Oxide stoichiometry from the two mass steps of a cycle

An etch cycle for a metal M consists of an oxidation step, which turns metal at the surface into oxide, and a removal step, which takes oxide away as volatile products. Weighing the film before and after each step gives two independent mass changes per cycle. Together with the atomic masses, these fix the oxygen-to-metal ratio x of the oxide MOₓ that the cycle removes, and a residual oxide that stays the same from cycle to cycle does not alter the result.

Quantities and signs

All masses and atom numbers are per unit film area. The film mass is μ₀ at the start of a cycle, μ₁ after oxidation and μ₂ after removal. Three positive quantities are formed from them:

G = μ₁ − μ₀, the mass gain on oxidation,
R = μ₁ − μ₂, the mass loss on removal,
D = μ₀ − μ₂ = R − G, the net mass loss of the whole cycle.

The masses of one metal atom and one oxygen atom are M_M and M_O. Their ratio equals the ratio of the molar masses.

Premises

(a) At each of the three weighings the film contains metal and oxygen atoms alone. Chlorine brought in by the removal step has left again, and no adsorbed gas remains.

(b) No metal leaves the film during oxidation.

(c) During removal, metal leaves solely by the loss of oxide. The oxide lost contains x oxygen atoms per metal atom, all of this oxygen leaves the film, and no other oxygen enters or leaves.

(d) The cycle is steady: the film contains as much oxygen at the end of a cycle as at its start. This amount may be zero or may belong to a residual oxide.

Derivation

Step 1: oxidation. Let o be the net number of oxygen atoms taken up. By (a) and (b), oxygen alone changes the film mass in this step, so

G = M_O o.   (1)

Step 2: removal. Let n be the number of metal atoms that leave. By (c), xn oxygen atoms leave with them. The mass loss is therefore

R = (M_M + x M_O) n.   (2)

Step 3: oxygen balance. Over the whole cycle the oxygen content changes by o − xn. By (d) this change is zero, hence

o = xn.   (3)

The amount of oxygen in the residual oxide appears both at the start and at the end of the cycle, and it cancels from this balance.

Step 4: net loss. Inserting (3) into (1) gives G = x M_O n. Subtracting this from (2) gives

D = R − G = M_M n.   (4)

The net loss is thus the mass of the metal removed, although what leaves in the removal step is oxide.

Step 5: ratio. Dividing G = x M_O n by (4) eliminates n:

G/D = x M_O/M_M,

and therefore

x = (M_M/M_O)(G/D).   (5)

The division is allowed because n > 0 makes D positive. With the removal loss R in place of the net loss, the same result reads x = (M_M/M_O) G/(R − G).

Which oxide x describes

Steps 1 to 5 use the composition of the oxide removed and the constancy of the oxygen left behind. They do not use the composition of the residue, so x belongs to the removed oxide. If the oxide layer present after oxidation has one uniform composition, the removed part and the residue share it, and x is then also the composition of the oxide formed.

What a changing residue does

Suppose that premise (d) is dropped and that the residual oxide, also of composition MOₓ, gains δ metal atoms per cycle. The oxygen balance becomes o = x(n + δ), so that

G = x M_O (n + δ),   D = M_M n − x M_O δ.

Let x′ be the value that (5) returns from these two mass steps, with D > 0. Then

x′ − x = x [M_M(n + δ) − M_M n + x M_O δ]/D = xδ (M_M + x M_O)/D.   (6)

A growing residue makes the apparent ratio too high, and a shrinking one makes it too low. If n and δ each have the same value in every cycle, with δ nonzero, G and D also repeat from cycle to cycle. Repeating mass steps therefore do not by themselves establish premise (d).

A residue that becomes constant

A simple model shows how a nonzero residue can meet premise (d). Each oxidation converts a further a metal atoms to MOₓ, whatever oxide is already present. Each removal takes a fraction f of the oxide then present, with 0 < f < 1. If u_j is the number of metal atoms in the residue after cycle j, then

u_j = (1 − f)(u_(j−1) + a).

For an initially oxide-free film, u₀ = 0, repeated use of this relation gives a geometric sum:

u_j = a[(1 − f) + (1 − f)² + … + (1 − f)^j] = a [(1 − f)/f] [1 − (1 − f)^j].   (7)

As j grows, the last bracket tends to 1, and the residue tends to the constant value u = a(1 − f)/f. In this steady state the removal step takes f(u + a) = a metal atoms, as many as each oxidation converts. Thus n = a, and (5) returns x for every f in the stated range.

Before the steady state, the growth of the residue in cycle j is δ_j = u_j − u_(j−1) = a(1 − f)^j, and the metal removed is n_j = a − δ_j. The gain G = x M_O a is the same in every cycle. The net loss is

D_j = M_M(a − δ_j) − x M_O δ_j = D − (1 − f)^j R,   (8)

where D = M_M a and R = (M_M + x M_O)a are the steady values. As long as D_j is positive, inserting it into (5) gives a ratio above x, in agreement with (6).

Effect of weighing errors

Let the three mass readings have independent errors with the same standard uncertainty σ, and let the atomic masses be fixed. Written in the readings, (5) is x = (M_M/M_O)(μ₁ − μ₀)/(μ₀ − μ₂). Its derivatives are

∂x/∂μ₀ = −(M_M/M_O) R/D²,
∂x/∂μ₁ = (M_M/M_O)/D,
∂x/∂μ₂ = (M_M/M_O) G/D².

To first order in the errors, the squares of these contributions add:

σ_x = (M_M/M_O)(σ/D²) √(R² + D² + G²).   (9)

Numerical illustration: molybdenum with ozone and a chlorinating agent

Consider a model measurement on a molybdenum film that is oxidised by ozone and then exposed to a chlorinating agent. Premises (a) to (d) are taken to hold. The readings, specified for this example and counted from an arbitrary zero, are

μ₀ = 500 ng/cm²,
μ₁ = 558 ng/cm²,
μ₂ = 380 ng/cm².

The mass steps are G = 58 ng/cm² and R = 178 ng/cm², so the net loss is D = 120 ng/cm². With the atomic masses 95.95 amu for Mo and 15.999 amu for O, equation (5) gives

x = (95.95/15.999) × (58/120) = 2.90.

By (4), each cycle removes n = D/M_M = 7.53 × 10¹⁴ Mo atoms per cm².

For an assumed standard uncertainty of 1 ng/cm² in each reading, (9) gives σ_x = 0.093. The value x = 3 lies 1.1 standard uncertainties above the result, and x = 2 lies 9.7 below it. The model readings therefore lie closer to MoO₃ than to MoO₂.

The role of the residue follows from the removal model with an assumed fraction f = 0.8. The steady residue then holds 1.88 × 10¹⁴ Mo atoms per cm², and x remains 2.90. In the first cycle on an oxide-free film, the same model has the net loss D₁ = 84.4 ng/cm² by (8). Inserting this loss into (5) would give an apparent ratio of 4.12. The excess over 2.90 comes entirely from oxide that the first cycle leaves on the film.

The apparent ratio x′ that (5) returns in each of the first three cycles on an initially oxide-free film is plotted against the removed fraction f, with the steady mass steps fixed at G = 58 ng/cm² and D = 120 ng/cm². For f below 1 it lies above the steady value x = 2.90, and it approaches this value from cycle to cycle, sooner when f is larger.

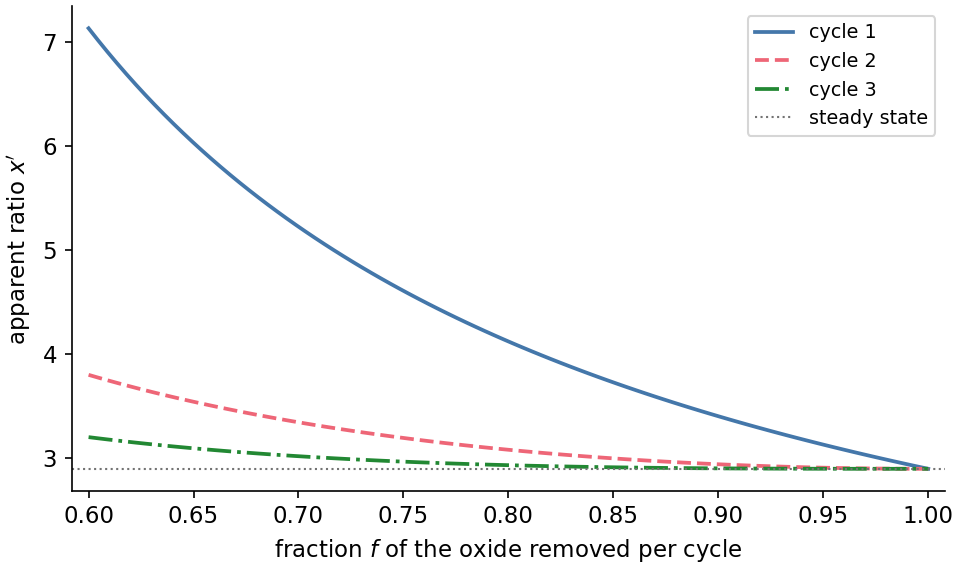

